\section*{Nucleation time lag from filling of the adatom layer}

When germanium is supplied to a bare SiO$_2$ surface, stable nuclei form from adatoms, and the adatom layer must first fill. The nucleation rate therefore starts at zero and rises to a steady value. At late times the nucleus density follows a straight line that, extended backwards, meets the time axis at a positive time $t_{\mathrm{lag}}$. This intercept is derived below for a critical cluster of $i$ atoms, with $i\geq 1$ an integer.

\subsection*{Premises and conventions}

All densities are numbers per unit area of oxide. The adatom density is $n(t)$, the density of clusters of $j$ atoms is $n_j(t)$, with $n_1=n$, and the density of stable nuclei is $N(t)$. The premises are as follows.

\begin{enumerate}
\item The oxide is uniform and its temperature $T$ is constant. At $t=0$ it carries neither adatoms nor nuclei, so $n(0)=0$ and $N(0)=0$.
\item For $t>0$ germanium adatoms are delivered at a constant rate $F$ per unit area. With a molecular precursor, $F$ counts the adatoms released on the oxide, not the molecules that strike it.
\item Each adatom desorbs with probability $1/\tau$ per unit time. Desorption is the sole loss in the adatom balance. Atoms held in subcritical clusters, used to make new nuclei or captured by existing nuclei are left out of that balance. The effect of capture is bounded in a later section.
\item Clusters of up to $i$ atoms are dilute and stay in equilibrium with the adatom density of the same instant. This requires that they adjust in a time much shorter than $\tau$.
\item A cluster of $i+1$ atoms is stable. It neither dissolves nor merges with another nucleus, and the area covered by nuclei is neglected.
\end{enumerate}

\subsection*{Step 1: filling of the adatom layer}

Supply and desorption give the balance
\begin{equation}
\frac{dn}{dt}=F-\frac{n}{\tau}.
\label{eq:balance}
\end{equation}
Multiplication by $e^{t/\tau}$ turns the terms in $n$ into a total derivative:
\begin{equation}
\frac{d}{dt}\left(n\,e^{t/\tau}\right)=F\,e^{t/\tau}.
\end{equation}
Integration from $0$ to $t$ with $n(0)=0$ gives $n\,e^{t/\tau}=F\tau\,(e^{t/\tau}-1)$, and hence
\begin{equation}
n(t)=F\tau\,\theta(t),\qquad \theta(t)=1-e^{-t/\tau}.
\label{eq:filling}
\end{equation}
The number $\theta$ is the adatom density as a fraction of its steady value $F\tau$. It is not the fraction of surface sites that are occupied. It rises from 0 towards 1.

\subsection*{Step 2: nucleation rate}

For dilute clusters that do not interact, the chemical potential of clusters of $j$ atoms is
\begin{equation}
\mu_j=k_{\mathrm B}T\ln\frac{n_j}{q_j},
\end{equation}
where $q_j$ is the partition function of one such cluster per unit area, with its binding energy included. It depends on temperature but not on the densities. Equilibrium between $j$ separate adatoms and one cluster requires $\mu_j=j\mu_1$. Insertion of the chemical potentials gives
\begin{equation}
n_j=q_j\left(\frac{n}{q_1}\right)^{j},\qquad 1\leq j\leq i.
\label{eq:walton}
\end{equation}

A stable nucleus forms when an adatom joins a critical cluster. With adatom diffusion coefficient $D$ and a dimensionless capture number $\sigma_i$, both constant, the number of such events per unit area and time is
\begin{equation}
J=\sigma_i D\,n\,n_i=A\,n^{i+1},\qquad A=\frac{\sigma_i D\,q_i}{q_1^{\,i}}.
\label{eq:rate}
\end{equation}
The exponent is $i+1$ because $i$ adatoms make the critical cluster and one more makes it stable. Substitution of the filling law \eqref{eq:filling} yields
\begin{equation}
J(t)=J_{\mathrm{ss}}\,\theta(t)^{i+1},\qquad J_{\mathrm{ss}}=A\,(F\tau)^{i+1}.
\label{eq:Jt}
\end{equation}
Since $\theta\to1$, the constant $J_{\mathrm{ss}}$ is the steady nucleation rate.

\subsection*{Step 3: integration to the nucleus density}

Stable nuclei are not lost, so $dN/dt=J$. With $m=i+1$,
\begin{equation}
N(t)=J_{\mathrm{ss}}\,I_m(t),\qquad I_m(t)=\int_0^t\theta(s)^m\,ds.
\label{eq:Idef}
\end{equation}
The integral follows from a recursion in $m$. One factor of $\theta$ is written as $1-e^{-s/\tau}$:
\begin{equation}
I_m(t)=I_{m-1}(t)-\int_0^t\theta(s)^{m-1}e^{-s/\tau}\,ds.
\end{equation}
Because $d\theta/ds=e^{-s/\tau}/\tau$, the remaining integrand is $\tau\,\theta^{m-1}\,d\theta/ds$, which is the derivative of $\tau\theta^m/m$. With $\theta(0)=0$ this gives
\begin{equation}
I_m(t)=I_{m-1}(t)-\frac{\tau}{m}\,\theta(t)^m.
\label{eq:recursion}
\end{equation}
The recursion starts from $I_0(t)=t$. Its repeated use, from $m=1$ up to $m=i+1$, leads to
\begin{equation}
N(t)=J_{\mathrm{ss}}\left[t-\tau\sum_{k=1}^{i+1}\frac{\theta(t)^k}{k}\right].
\label{eq:Nfull}
\end{equation}
This expression holds at every $t\geq0$ under the stated premises, not just at late times.

\subsection*{Step 4: the late-time line and its intercept}

As $t\to\infty$, each power $\theta^k$ in the finite sum tends to 1. The nucleus density therefore approaches the line
\begin{equation}
N_{\mathrm{line}}(t)=J_{\mathrm{ss}}\,(t-t_{\mathrm{lag}}),
\label{eq:line}
\end{equation}
with
\begin{equation}
t_{\mathrm{lag}}=\tau\left(1+\frac12+\cdots+\frac1{i+1}\right).
\label{eq:lag}
\end{equation}
This is the nucleation time lag.

The approach to the line can be bounded. Subtraction of the line from \eqref{eq:Nfull} gives
\begin{equation}
N(t)-N_{\mathrm{line}}(t)=J_{\mathrm{ss}}\tau\sum_{k=1}^{i+1}\frac{1-\theta(t)^k}{k}.
\label{eq:excess}
\end{equation}
Every term is positive at finite time, so the density lies above its late-time line. Moreover,
\begin{equation}
1-\theta^k=(1-\theta)(1+\theta+\cdots+\theta^{k-1})\leq k\,(1-\theta)=k\,e^{-t/\tau}.
\end{equation}
Each of the $i+1$ terms in the sum is thus at most $e^{-t/\tau}$, and
\begin{equation}
0<N(t)-N_{\mathrm{line}}(t)\leq(i+1)\,J_{\mathrm{ss}}\tau\,e^{-t/\tau}.
\label{eq:bound}
\end{equation}
The difference vanishes exponentially with time constant $\tau$.

\subsection*{What the lag means}

The lag is not a period without nucleation. By \eqref{eq:Jt}, $J$ is positive for every $t>0$. The product $J_{\mathrm{ss}}t_{\mathrm{lag}}$ is the number of nuclei per unit area missing at late times, compared with a surface on which the steady rate had applied from the start:
\begin{equation}
J_{\mathrm{ss}}t_{\mathrm{lag}}=\int_0^\infty\left[J_{\mathrm{ss}}-J(t)\right]dt.
\end{equation}

The behaviour at early times follows from the series $-\ln(1-\theta)=\sum_{k\geq1}\theta^k/k$ for $0\leq\theta<1$. Since $1-\theta=e^{-t/\tau}$, the left side equals $t/\tau$. Insertion of this series for $t$ in \eqref{eq:Nfull} cancels the first $i+1$ terms:
\begin{equation}
N(t)=J_{\mathrm{ss}}\tau\sum_{k=i+2}^{\infty}\frac{\theta(t)^k}{k}.
\label{eq:series}
\end{equation}
For $t\ll\tau$, $\theta$ tends to $t/\tau$, and the first term gives
\begin{equation}
N(t)\simeq\frac{J_{\mathrm{ss}}\tau}{i+2}\left(\frac{t}{\tau}\right)^{i+2}.
\end{equation}
A larger critical cluster thus gives a flatter start. It also gives a longer lag at the same $\tau$: an increase of $i$ by one adds $\tau/(i+2)$ to $t_{\mathrm{lag}}$.

The supply rate acts differently. At fixed temperature and fixed $\tau$, a doubling of $F$ multiplies $J_{\mathrm{ss}}$ by $2^{i+1}$ but leaves $t_{\mathrm{lag}}$ unchanged. The late-time line becomes steeper and keeps its intercept.

\subsection*{Reading the lag from two nucleus counts}

Let $N_a$ and $N_b$ be counted at times $t_a<t_b$, both late enough for \eqref{eq:line} to apply. The two equations $N_a=J_{\mathrm{ss}}(t_a-t_{\mathrm{lag}})$ and $N_b=J_{\mathrm{ss}}(t_b-t_{\mathrm{lag}})$ give
\begin{equation}
J_{\mathrm{ss}}=\frac{N_b-N_a}{t_b-t_a},\qquad
t_{\mathrm{lag}}=\frac{N_b\,t_a-N_a\,t_b}{N_b-N_a}.
\label{eq:twocounts}
\end{equation}
The intercept fixes the product of $\tau$ and the sum in \eqref{eq:lag}. One of the two quantities $\tau$ and $i$ must be known before the other can be found from it.

\subsection*{Pulsed supply}

Suppose that the supply stops at $t=t_p$ while the other premises remain in force. The adatoms then decay as $n=F\tau\,\theta_p\,e^{-(t-t_p)/\tau}$, with $\theta_p=\theta(t_p)$. They continue to form nuclei during this decay, and the number added per unit area is
\begin{equation}
J_{\mathrm{ss}}\,\theta_p^{\,i+1}\int_0^\infty e^{-(i+1)s/\tau}\,ds
=\frac{J_{\mathrm{ss}}\tau}{i+1}\,\theta_p^{\,i+1}.
\label{eq:tail}
\end{equation}
This equals the last term subtracted in \eqref{eq:Nfull}. After the layer has emptied, one pulse has therefore produced
\begin{equation}
N_{\mathrm{pulse}}=J_{\mathrm{ss}}\left[t_p-\tau\sum_{k=1}^{i}\frac{\theta_p^{\,k}}{k}\right]
=J_{\mathrm{ss}}\tau\sum_{k=i+1}^{\infty}\frac{\theta_p^{\,k}}{k}.
\label{eq:pulse}
\end{equation}
A count made after the purge thus includes nuclei that formed when the supply was already off. For long pulses its intercept is shorter than $t_{\mathrm{lag}}$ by $\tau/(i+1)$.

Now let a fixed total supply time $t_{\mathrm{on}}$ be divided into $P$ equal pulses, with the adatom layer emptied after each. For $t_{\mathrm{on}}/P\ll\tau$ the first term of the series in \eqref{eq:pulse} gives the total
\begin{equation}
P\,N_{\mathrm{pulse}}\simeq\frac{J_{\mathrm{ss}}\tau}{(i+1)\,P^{\,i}}\left(\frac{t_{\mathrm{on}}}{\tau}\right)^{i+1}.
\end{equation}
In this limit, doubling the number of pulses at the same total supply time divides the nucleus density by $2^i$.

\subsection*{Bound on the effect of capture}

Existing nuclei capture adatoms at the rate $\sigma D N n$ per unit area. The capture number $\sigma$ is taken as constant, and $a=\sigma D\tau$ defines a capture area. Let $n_c$ and $N_c$ denote the densities with capture included. The balance becomes
\begin{equation}
\frac{dn_c}{dt}=F-\frac{n_c}{\tau}\left(1+aN_c\right).
\end{equation}
Subtraction from \eqref{eq:balance} and integration with zero initial difference give
\begin{equation}
n(t)-n_c(t)=\int_0^t e^{-(t-s)/\tau}\,\frac{a\,N_c(s)\,n_c(s)}{\tau}\,ds.
\end{equation}
The right side is not negative, so $n_c\leq n$. The nucleation law \eqref{eq:rate} then gives $N_c\leq N$. Both $n$ and $N$ increase with time, so the product $N_c(s)\,n_c(s)$ is at most $N(t)\,n(t)$. The integral of $e^{-(t-s)/\tau}/\tau$ over $s$ is below 1. Therefore
\begin{equation}
n_c(t)\geq n(t)\left[1-aN(t)\right].
\end{equation}
For $aN(t)\leq1$, Bernoulli's inequality $(1-y)^{i+1}\geq1-(i+1)y$ applies with $y=aN(t)$. At every earlier time $s$ the quantity $aN(s)$ is no larger than $aN(t)$, so integration of the nucleation rate from $0$ to $t$ gives
\begin{equation}
N(t)\left[1-(i+1)\,aN(t)\right]\leq N_c(t)\leq N(t).
\label{eq:capture}
\end{equation}
The late-time line is thus useful in a window: $t$ must exceed $\tau$ by enough for \eqref{eq:bound} to be small, while $(i+1)aN(t)$ is still much less than 1.

\subsection*{Numerical illustration: germanium on SiO$_2$}

Take a model of germanium on SiO$_2$ with $\tau=0.1$ s and $i=2$. The sum in \eqref{eq:lag} is $1+\frac12+\frac13=\frac{11}{6}$, so
\begin{equation}
t_{\mathrm{lag}}=\frac{11}{6}\,\tau=0.183\ \mathrm{s}.
\end{equation}

For nucleus densities, a steady nucleation rate $J_{\mathrm{ss}}=10\ \mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$ is assumed. The table compares \eqref{eq:Nfull} with the late-time line \eqref{eq:line}.

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (s) & $N$ ($\mu$m$^{-2}$) & $N_{\mathrm{line}}$ ($\mu$m$^{-2}$)\\
\hline
0.2 & 0.546 & 0.167\\
0.5 & 3.19 & 3.17\\
1 & 8.17 & 8.17\\
\hline
\end{tabular}
\end{center}

At 0.5 s the density exceeds the line by 0.632\% of its own value. If the lag were ignored, the estimate $J_{\mathrm{ss}}t$ at 1 s would be too high by a factor of 1.22. The last two densities, inserted in \eqref{eq:twocounts}, return an intercept of 0.180 s. It lies below $t_{\mathrm{lag}}$ because the earlier density is still above the line.

The plot below shows the nucleus density \eqref{eq:Nfull} and the late-time line \eqref{eq:line} against time, for $i=2$, $\tau=0.1$ s and $J_{\mathrm{ss}}=10\ \mu\mathrm{m}^{-2}\,\mathrm{s}^{-1}$. The density starts flat and approaches the line from above. Extended backwards, the line passes through zero density at $t_{\mathrm{lag}}$, where the density itself is already positive.

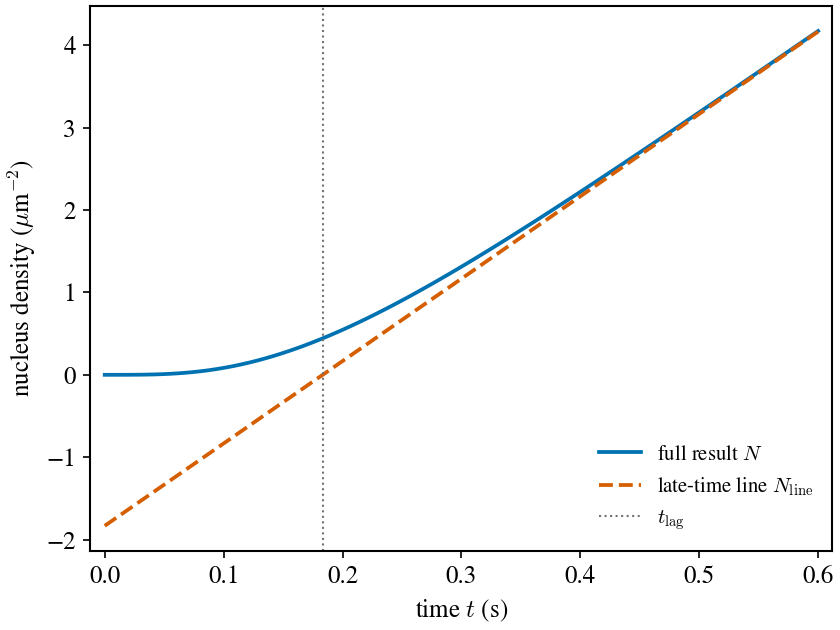

If the supply is stopped at 0.2 s and the adatom layer is allowed to empty, the density rises from 0.546 to 0.762 $\mu$m$^{-2}$ by \eqref{eq:pulse}.

With an assumed capture area $a=1000\ \mathrm{nm}^2$, the bound \eqref{eq:capture} shows that capture lowers the density at 1 s by at most 2.45\%.